\section*{Question: which mass, which Jacobian and which temperature belong in lambda dynamics?}

I compare CF$_4$ with C$_2$F$_6$ as the guest in a pore of a porous low-$k$ dielectric. A coupling parameter $\lambda$ turns the first guest ($\lambda=0$) into the second ($\lambda=1$). It moves as an extra particle under a bias $b(\lambda)$, and I collect its histogram. Does the made-up mass of $\lambda$ enter the free-energy difference? Why does the histogram pile up at the ends when I propagate an angle $\theta$ with $\lambda=\sin^2\theta$? And if $\lambda$ is heavy and hotter than the atoms, which temperature stands before the logarithm?

\section*{Answer}

At one common temperature a constant mass drops out. The pile-up contains a Jacobian, which you remove by using the histogram of $\theta$. For a heavy, hot $\lambda$ the temperature before the logarithm is that of $\lambda$. The five problems below derive this and apply it to a model of your pore.

\textbf{Conventions.} The atoms have coordinates $x$ and temperature $T$, and their masses in the simulation do not depend on $\lambda$. With a constant $Z_{\rm ref}$, the configurational free energy is
\begin{equation}
A(\lambda;T)=-k_BT\ln\frac{Z(\lambda)}{Z_{\rm ref}},\qquad Z(\lambda)=\int dx\,e^{-U(x;\lambda)/k_BT}.
\label{A}
\end{equation}
I write $\Delta A=A(1;T)-A(0;T)$, $\Delta b=b(1)-b(0)$ and $W(\lambda)=A(\lambda;T)+b(\lambda)$. Reflecting walls keep $\lambda$ in $[0,1]$.

\subsection*{Problem 1: does the mass matter?}

Let $\lambda$ have a constant mass $m_\lambda$ and momentum $p$. The whole extended system samples the canonical distribution at $T$. Find the density $P(\lambda)$ and extract $\Delta A$.

\textbf{Solution.} The extended Hamiltonian is the atomic kinetic energy plus $p^2/2m_\lambda+U(x;\lambda)+b(\lambda)$. The integral over $p$ gives
\begin{equation}
\int_{-\infty}^{\infty}dp\,e^{-p^2/2m_\lambda k_BT}=\sqrt{2\pi m_\lambda k_BT},
\label{gauss}
\end{equation}
which does not depend on $\lambda$ and cancels on normalisation. The atomic momenta cancel in the same way. The integral over $x$ gives $Z(\lambda)$, so
\begin{equation}
P(\lambda)\propto e^{-b(\lambda)/k_BT}Z(\lambda)\propto e^{-[A(\lambda;T)+b(\lambda)]/k_BT}.
\label{P}
\end{equation}
Taking the ratio at the two ends,
\begin{equation}
\Delta A=-k_BT\ln\frac{P(1)}{P(0)}-\Delta b .
\label{dA}
\end{equation}
The mass $m_\lambda$ is absent from this result.

\subsection*{Problem 2: what does the angle change?}

Now propagate $\theta\in[0,\pi/2]$ with constant mass $m_\theta$, reflecting walls and $\lambda=\sin^2\theta$, again at the common temperature $T$. Find the densities of $\theta$ and of $\lambda$.

\textbf{Solution.} The argument of Problem 1 applies to $\theta$ and gives
\begin{equation}
P_\theta(\theta)\propto e^{-W(\sin^2\theta)/k_BT}.
\label{Pth}
\end{equation}
The change of variable has
\begin{equation}
\frac{d\lambda}{d\theta}=2\sin\theta\cos\theta=2\sqrt{\lambda(1-\lambda)},
\label{jac}
\end{equation}
and $P_\lambda\,d\lambda=P_\theta\,d\theta$ then yields
\begin{equation}
P_\lambda(\lambda)\propto\frac{e^{-W(\lambda)/k_BT}}{\sqrt{\lambda(1-\lambda)}} .
\label{Plam}
\end{equation}
For finite $W$ this density diverges at both ends, so $P_\lambda(1)/P_\lambda(0)$ cannot be put into \eqref{dA}. The density of $\theta$ stays finite there and gives
\begin{equation}
\Delta A=-k_BT\ln\frac{P_\theta(\pi/2)}{P_\theta(0)}-\Delta b .
\label{dAth}
\end{equation}
This agrees with Problem 1. The kinetic energy $m_\theta\dot\theta^2/2$ equals $M\dot\lambda^2/2$ with $M=m_\theta/[4\lambda(1-\lambda)]$. The mass of $\lambda$ is now position dependent, and the factor $\sqrt M$ from \eqref{gauss} is the Jacobian.

\subsection*{Problem 3: what does a heavy, hot $\lambda$ sample?}

Keep the atoms at $T$, but couple $\lambda$ to a Langevin thermostat at $T_\lambda$ with friction rate $\gamma$. Take the adiabatic limit: the atoms equilibrate at each $\lambda$ before it moves, and $\lambda$ feels the average of its force. Find the stationary density.

\textbf{Solution.} A large $m_\lambda$ serves this limit because the thermal speed $\sqrt{k_BT_\lambda/m_\lambda}$ falls as the mass grows. At fixed $\lambda$ the atoms have the density $e^{-U/k_BT}/Z(\lambda)$. Differentiating \eqref{A},
\begin{equation}
\frac{\partial A(\lambda;T)}{\partial\lambda}=\frac{1}{Z(\lambda)}\int dx\,\frac{\partial U}{\partial\lambda}\,e^{-U/k_BT}=\left\langle\frac{\partial U}{\partial\lambda}\right\rangle_{\lambda,T}.
\label{mf}
\end{equation}
The average force on $\lambda$, bias included, is therefore $-W'(\lambda)$, with $A$ taken at the atomic temperature $T$. The phase-space density $\rho(\lambda,p)$ obeys
\begin{equation}
\frac{\partial\rho}{\partial t}=-\frac{p}{m_\lambda}\frac{\partial\rho}{\partial\lambda}+W'\frac{\partial\rho}{\partial p}+\gamma\frac{\partial}{\partial p}\left(p\rho+m_\lambda k_BT_\lambda\frac{\partial\rho}{\partial p}\right).
\label{kk}
\end{equation}
Insert $\rho\propto\exp[-(p^2/2m_\lambda+W)/k_BT_\lambda]$. The first two terms cancel each other and the last bracket vanishes, so this density is stationary. Integrating over $p$,
\begin{equation}
P(\lambda)\propto e^{-[A(\lambda;T)+b(\lambda)]/k_BT_\lambda},\qquad
\Delta A=-k_BT_\lambda\ln\frac{P(1)}{P(0)}-\Delta b .
\label{afed}
\end{equation}
Two temperatures appear: $T$ inside $A$, and $T_\lambda$ before the logarithm. If $\theta$ is the heavy variable, the same steps give $P_\theta\propto e^{-W(\sin^2\theta)/k_BT_\lambda}$. The Jacobian in $P_\lambda$ is geometric and does not change with $T_\lambda$.

\subsection*{Problem 4: what is $A(\lambda;T)$ in a model pore?}

Represent each guest by one site at distance $r$ from the centre of a rigid pore, in a harmonic well extended to all space. The wells have stiffnesses $\kappa_0$ and $\kappa_1$, and the second is deeper by $D$. Mix the two energies linearly and find $A$.

\textbf{Solution.} Apart from a constant,
\begin{equation}
U(r;\lambda)=-\lambda D+\tfrac12\kappa(\lambda)r^2,\qquad \kappa(\lambda)=(1-\lambda)\kappa_0+\lambda\kappa_1 .
\label{U}
\end{equation}
The three-dimensional Gaussian integral is $(2\pi k_BT/\kappa)^{3/2}$, hence
\begin{equation}
A(\lambda;T)-A(0;T)=-\lambda D+\tfrac32k_BT\ln\frac{\kappa(\lambda)}{\kappa_0}.
\label{Apore}
\end{equation}
The deeper well favours the second guest. If $\kappa_1>\kappa_0$, its tighter confinement opposes this.

\subsection*{Problem 5: which guest does the pore prefer?}

Take $T=$ 300 K, $T_\lambda=$ 1200 K and the bias $b=b_1\lambda$ with $b_1=$ 60 meV. The assumed model parameters are $D=$ 130 meV, $\kappa_0=$ 20 meV\,\AA$^{-2}$ and $\kappa_1=$ 320 meV\,\AA$^{-2}$. The heavy variable is $\theta$. Find the barrier, the end-point ratio, $\Delta A$ and the ratio of pore occupancies at equal, low gas densities.

\textbf{Solution.} \emph{Barrier.} Setting $W'=0$ gives
\begin{equation}
\kappa(\lambda^*)=\frac{3k_BT(\kappa_1-\kappa_0)}{2(D-b_1)} .
\label{top}
\end{equation}
The maximum lies at $\lambda^*=$ 0.487, a height of 48.0 meV above $\lambda=0$. The density of $\theta$ there, relative to $\theta=0$, is 0.629 at $T_\lambda$. With $\theta$ at $T$ it would be 0.156, so the hot variable visits the barrier more often.

The step from the barrier height to the density of $\theta$ is plotted over the whole range of the angle, for $\theta$ at $T_\lambda=$ 1200 K and at the atomic temperature $T=$ 300 K. The atoms stay at $T$ in both cases, with $b_1=$ 60 meV, $D=$ 130 meV, $\kappa_0=$ 20 meV\,\AA$^{-2}$ and $\kappa_1=$ 320 meV\,\AA$^{-2}$. Both densities are lowest at the same angle, the barrier top, but the dip is much shallower for the hot variable.

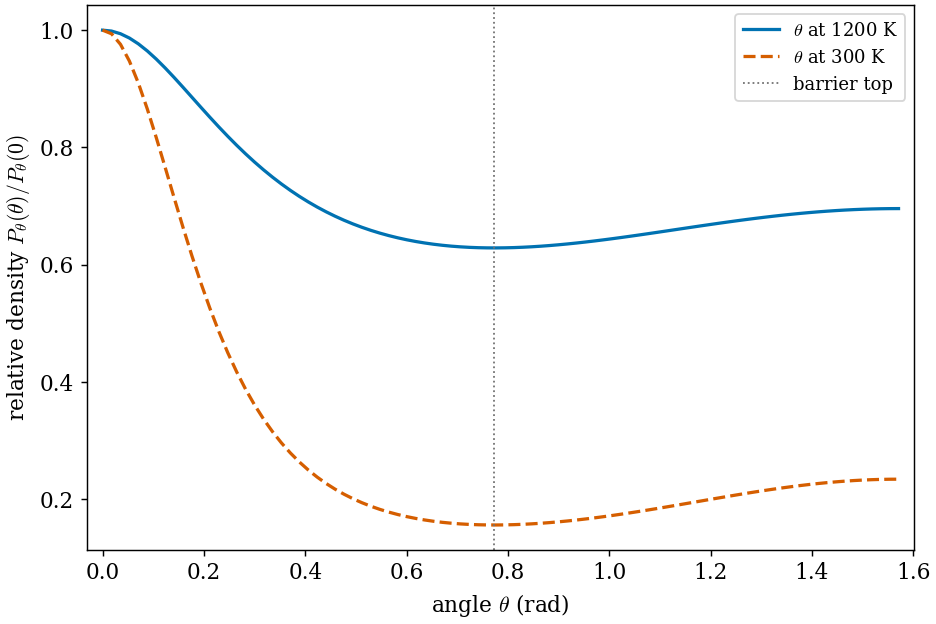

\emph{Free energy.} Equation \eqref{Apore} gives $\Delta A=$ −22.5 meV. The simulation should then show $P_\theta(\pi/2)/P_\theta(0)=$ 0.696, from which \eqref{afed}, written for $\theta$, returns this $\Delta A$.

\emph{Finite windows.} A histogram counts $\theta$ in windows of width $\delta$ at the two ends. There $\lambda\simeq\theta^2$ and $1-\lambda\simeq(\pi/2-\theta)^2$, and the mean square distance from the end is $\delta^2/3$. To order $\delta^2$ the estimate of $\Delta A$ shifts by
\begin{equation}
-\frac{\delta^2}{3}\left[W'(0)+W'(1)\right],
\label{win}
\end{equation}
which is −0.398 meV for $\delta=$ 0.05 rad.

\emph{Occupancy.} Let the gas be ideal and the mean occupancy small, and let each guest's internal motion and rotation be the same in pore and gas. With energies measured from the gas, guest $i$ at gas density $n$ has the pore occupancy
\begin{equation}
N_i=n\int d^3r\,e^{-U_i(r)/k_BT},\qquad \frac{N_1}{N_0}=e^{-\Delta A/k_BT}.
\label{occ}
\end{equation}
The physical masses of the guests cancel between pore and gas. The ratio is 2.39, so this model pore prefers the C$_2$F$_6$ site. The temperature in \eqref{occ} is $T$, because it describes the real guests.

\emph{The wrong temperature.} Putting $T$ instead of $T_\lambda$ before the logarithm gives
\begin{equation}
\Delta A_{\rm wrong}=\frac{T}{T_\lambda}(\Delta A+b_1)-b_1 ,
\label{wrong}
\end{equation}
here −50.6 meV. The occupancy ratio would come out as 7.09 and overstate the preference.